\paragraph{Premises and result.}
Take the Hamiltonian in scaled units
\begin{equation}
H=-\tfrac12\nabla^2+U(r),\qquad U(r)=-\frac{e^{-\lambda r}}{r},\qquad \lambda\ge 0 ,
\end{equation}
and write $\Lambda=l(l+1)$. Consider the bound level $E_{nl}(\lambda)$ that joins the Coulomb level $-1/(2n^2)$ continuously as $\lambda\to0^+$. Its normalised radial function is $u(r)$, and its moments are $M_k=\int_0^\infty r^k u^2\,dr$, so that $M_0=1$. Two premises are used: $u$ is differentiable in $\lambda$, and each $M_k$ with $k\ge-1$ has an asymptotic power series $M_k=M_k^{(0)}+\lambda M_k^{(1)}+\lambda^2M_k^{(2)}+\dots$ for $\lambda\to0^+$. The result is
\begin{equation}
\begin{aligned}
E_{nl}={}&-\frac1{2n^2}+\lambda-\frac{\lambda^2}{4}\,(3n^2-\Lambda)+\frac{\lambda^3n^2}{12}\,(5n^2+1-3\Lambda)\\
&-\frac{\lambda^4n^2}{192}\,\bigl(77n^4+55n^2-30n^2\Lambda-15\Lambda^2-6\Lambda\bigr)+O(\lambda^5).
\end{aligned}
\end{equation}
For 1s the last displayed term is $-\tfrac{11}{16}\lambda^4$. No sum over intermediate states is needed.

\paragraph{Comment 1: where the hypervirial relation comes from.}
The radial equation is $u''=wu$ with $w=2(U-E)+\Lambda/r^2$. Put $P=u^2$. Then $P'=2uu'$ and $P''=2u'^2+2wP$. One more derivative, with $u''=wu$ inserted, gives
\begin{equation}
P'''=4wP'+2w'P .
\end{equation}
Multiply by $f=r^{k+1}$, $k\ge0$, and integrate by parts until no derivative acts on $P$. The boundary terms contain $fP''$, $f'P'$, $f''P$ and $fwP$. At the origin $P\propto r^{2l+2}$, so each of them vanishes at least as fast as $r^{k+2l+1}$. At infinity the bound state decays exponentially. Hence
\begin{equation}
\langle f'''\rangle=4\langle f'w\rangle+2\langle fw'\rangle .
\end{equation}
Insert $f$ and $w$, collect the two centrifugal contributions into $4k\Lambda M_{k-2}$, and divide by 4:
\begin{equation}
2(k+1)E\,M_k=2(k+1)\langle r^kU\rangle+\langle r^{k+1}U'\rangle+k\Bigl[\Lambda-\frac{k^2-1}{4}\Bigr]M_{k-2}.
\end{equation}
For $k=0$ the last term is absent, and the relation is the virial theorem.

\paragraph{Comment 2: why the potential may be expanded under the average.}
For $x\ge0$ the Taylor remainder of $e^{-x}$ after the term $x^J$ is at most $x^{J+1}/(J+1)!$ in magnitude. With $x=\lambda r$, the averaged remainder is bounded by a power of $\lambda$ times a moment, and the moments stay bounded as $\lambda\to0^+$ by premise. So one may use
\begin{equation}
U=\sum_{j\ge0}v_j\lambda^jr^{j-1},\qquad v_j=\frac{(-1)^{j+1}}{j!},
\end{equation}
order by order. The same holds for $rU'=(1+\lambda r)e^{-\lambda r}/r$. The term $j$ enters the hypervirial relation with the factor $2(k+1)+(j-1)=2k+j+1$. For $j=1$ this contributes $2(k+1)\lambda M_k$, which moves to the left side. With the shifted energy $\mathcal E=E-\lambda$,
\begin{equation}
\begin{aligned}
2(k+1)\mathcal E M_k={}&-(2k+1)M_{k-1}+k\Bigl[\Lambda-\frac{k^2-1}{4}\Bigr]M_{k-2}\\
&+\sum_{j\ge2}(2k+j+1)\,v_j\lambda^jM_{k+j-1}.
\end{aligned}
\end{equation}
This is the perturbed Kramers recursion.

\paragraph{Comment 3: the missing equation for the energy.}
The recursion connects moments but leaves $\mathcal E$ free. The Hellmann--Feynman theorem supplies it. Since $\partial U/\partial\lambda=e^{-\lambda r}$,
\begin{equation}
\frac{d\mathcal E}{d\lambda}=\langle e^{-\lambda r}\rangle-1=-\lambda M_1+\frac{\lambda^2}{2}M_2-\frac{\lambda^3}{6}M_3+O(\lambda^4).
\end{equation}
Integration from $0$ to $\lambda$ gives $\mathcal E=-1/(2n^2)+e_2\lambda^2+e_3\lambda^3+e_4\lambda^4+O(\lambda^5)$, without a linear term, where
\begin{equation}
\begin{aligned}
e_2&=-\tfrac12M_1^{(0)},\qquad e_3=\tfrac16M_2^{(0)}-\tfrac13M_1^{(1)},\\
e_4&=-\tfrac14M_1^{(2)}+\tfrac18M_2^{(1)}-\tfrac1{24}M_3^{(0)} .
\end{aligned}
\end{equation}

\paragraph{Comment 4: the first-order moments vanish.}
At order $\lambda$ the sum over $j\ge2$ does not contribute, and $\mathcal E$ has no linear term. The case $k=0$ gives $M_{-1}^{(1)}=0$, and normalisation gives $M_0^{(1)}=0$. The cases $k=1$ and $k=2$ then give $M_1^{(1)}=M_2^{(1)}=0$ in turn.

\paragraph{Comment 5: the Coulomb moments.}
At order zero, $k=0$ gives $M_{-1}^{(0)}=1/n^2$. For $k=1,2,3$ the recursion reads
\begin{equation}
\begin{aligned}
-\frac{2}{n^2}M_1^{(0)}&=-3+\frac{\Lambda}{n^2},\\
-\frac{3}{n^2}M_2^{(0)}&=-5M_1^{(0)}+2\Lambda-\frac32,\\
-\frac{4}{n^2}M_3^{(0)}&=-7M_2^{(0)}+3(\Lambda-2)M_1^{(0)} .
\end{aligned}
\end{equation}
Solving from the top,
\begin{equation}
\begin{aligned}
M_1^{(0)}&=\tfrac12(3n^2-\Lambda),\qquad M_2^{(0)}=\tfrac{n^2}{2}(5n^2+1-3\Lambda),\\
M_3^{(0)}&=\tfrac{n^2}{8}\bigl(35n^4+25n^2-30n^2\Lambda+3\Lambda^2-6\Lambda\bigr).
\end{aligned}
\end{equation}
The first two fix $e_2$ and $e_3$, and thus the terms in $\lambda^2$ and $\lambda^3$.

\paragraph{Comment 6: the fourth order needs one corrected moment.}
At order $\lambda^2$ the case $k=0$ gives
\begin{equation}
M_{-1}^{(2)}=-2e_2-\tfrac32M_1^{(0)}=-\tfrac12M_1^{(0)} .
\end{equation}
The case $k=1$ gives
\begin{equation}
-\frac2{n^2}M_1^{(2)}+4e_2M_1^{(0)}=\Lambda M_{-1}^{(2)}-\frac52M_2^{(0)} .
\end{equation}
Substituting $e_2$ and $M_{-1}^{(2)}$,
\begin{equation}
\begin{aligned}
M_1^{(2)}&=\frac{n^2}{4}\Bigl[5M_2^{(0)}-4\bigl(M_1^{(0)}\bigr)^2+\Lambda M_1^{(0)}\Bigr]\\
&=\frac{n^2}{8}\bigl(7n^4+5n^2-3\Lambda^2\bigr).
\end{aligned}
\end{equation}
The terms in $n^2\Lambda$ cancel. Inserting $M_1^{(2)}$ and $M_3^{(0)}$ into $e_4$ produces the stated $\lambda^4$ term. For 1s, $M_1^{(2)}=\tfrac32$ and $M_3^{(0)}=\tfrac{15}{2}$, so $e_4=-\tfrac38-\tfrac5{16}=-\tfrac{11}{16}$.

\paragraph{Comment 7: a density range with a bound exciton.}
The normalised trial function $u_\beta=2\beta^{3/2}re^{-\beta r}$ has the energy
\begin{equation}
\langle H\rangle=\frac{\beta^2}{2}-\frac{4\beta^3}{(2\beta+\lambda)^2},\qquad
\langle H\rangle\Big|_{\beta=\lambda/2}=-\frac{\lambda(1-\lambda)}8 .
\end{equation}
This is negative for $0<\lambda<1$. The continuum starts at zero because $U$ vanishes at infinity, so the variational principle guarantees a bound s state throughout this range.

\paragraph{Comment 8: an exciton in photoexcited Ge.}
Model the exciton by one isotropic electron--hole pair with reduced mass $\mu$ and interaction $-q^2e^{-\kappa R}/(4\pi\varepsilon_0\varepsilon_rR)$, where $q$ is the elementary charge and $R$ the separation. Setting $R=a_Xr$ and measuring energy in units of $E_X$ gives the Hamiltonian above, with
\begin{equation}
a_X=\frac{4\pi\varepsilon_0\varepsilon_r\hbar^2}{\mu q^2},\qquad E_X=\frac{\hbar^2}{\mu a_X^2},\qquad \lambda=\kappa a_X .
\end{equation}
Energies refer to the separated screened pair at rest. Let free electrons and free holes, each of density $N$, be assumed to screen statically as classical gases at temperature $T$. The linearised Debye--H\"uckel law is then
\begin{equation}
\kappa^2=\frac{2Nq^2}{\varepsilon_0\varepsilon_rk_BT}.
\end{equation}

Take $N=$ 2 × 10¹³ cm$^{-3}$ and $T=$ 20 K. The compiled static dielectric constant of Ge is $\varepsilon_r=$ 16.2 (Ioffe Institute, 300 K); the model assumes the same value at $T$. The reduced mass is assumed to be $\mu=$ 0.05 $m_e$. These inputs give $a_X=$ 17.1 nm, $E_X=$ 5.18 meV and $\lambda=$ 0.0873.

Define the Mott density of the model as the density at which the 1s level ceases to be bound. At fixed $T$, $\lambda\propto\sqrt N$, so by Comment 7 this density is at least $N/\lambda^2=$ 2.62 × 10¹⁵ cm$^{-3}$. The chosen $N$ lies below it.

For 1s the terms of order $\lambda^0$ to $\lambda^4$ contribute, in meV,
−2.592, 0.4526, −0.02963, 0.001724 and −2.070 × 10⁻⁴.
Their sum is −2.168 meV. Screening therefore lowers the binding energy of the model exciton from 2.592 meV to
\textbf{2.168 meV}.

A Rayleigh--Ritz calculation with the full screened potential and the six functions $r^{i+1}e^{-r}$, $i=0,\dots,5$, gives a 1s energy of −2.168 meV.

The Rayleigh--Ritz check of the fourth-order sum is repeated here over a range of densities $N$, with $T=$ 20 K, $\varepsilon_r=$ 16.2 and $\mu=$ 0.05 $m_e$ held fixed. At the chosen density the two curves coincide on the scale of the plot. At higher densities the series falls below the Rayleigh--Ritz energy and finally turns downwards, while the Rayleigh--Ritz energy keeps rising towards zero.

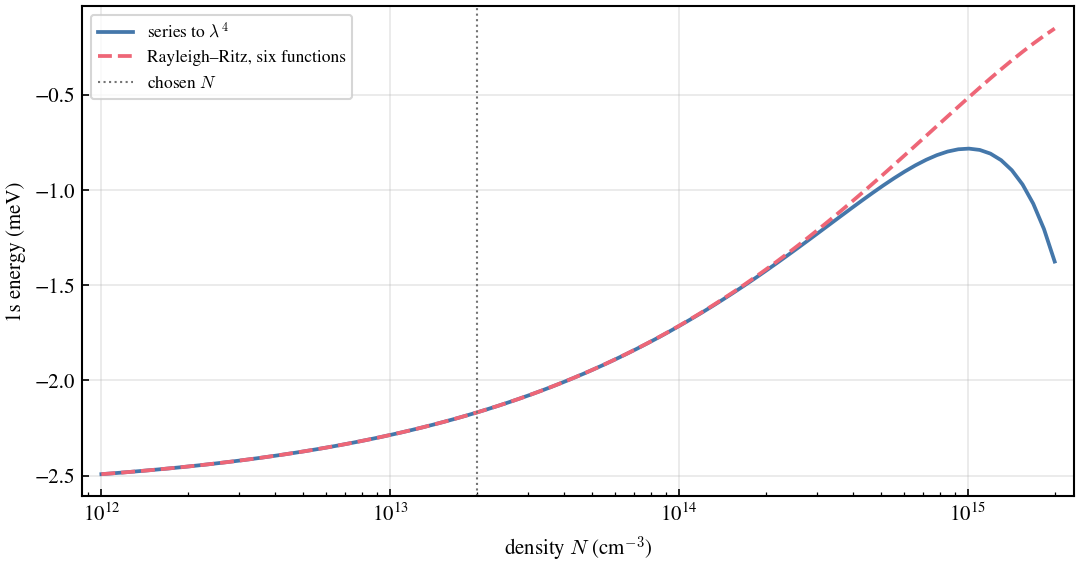

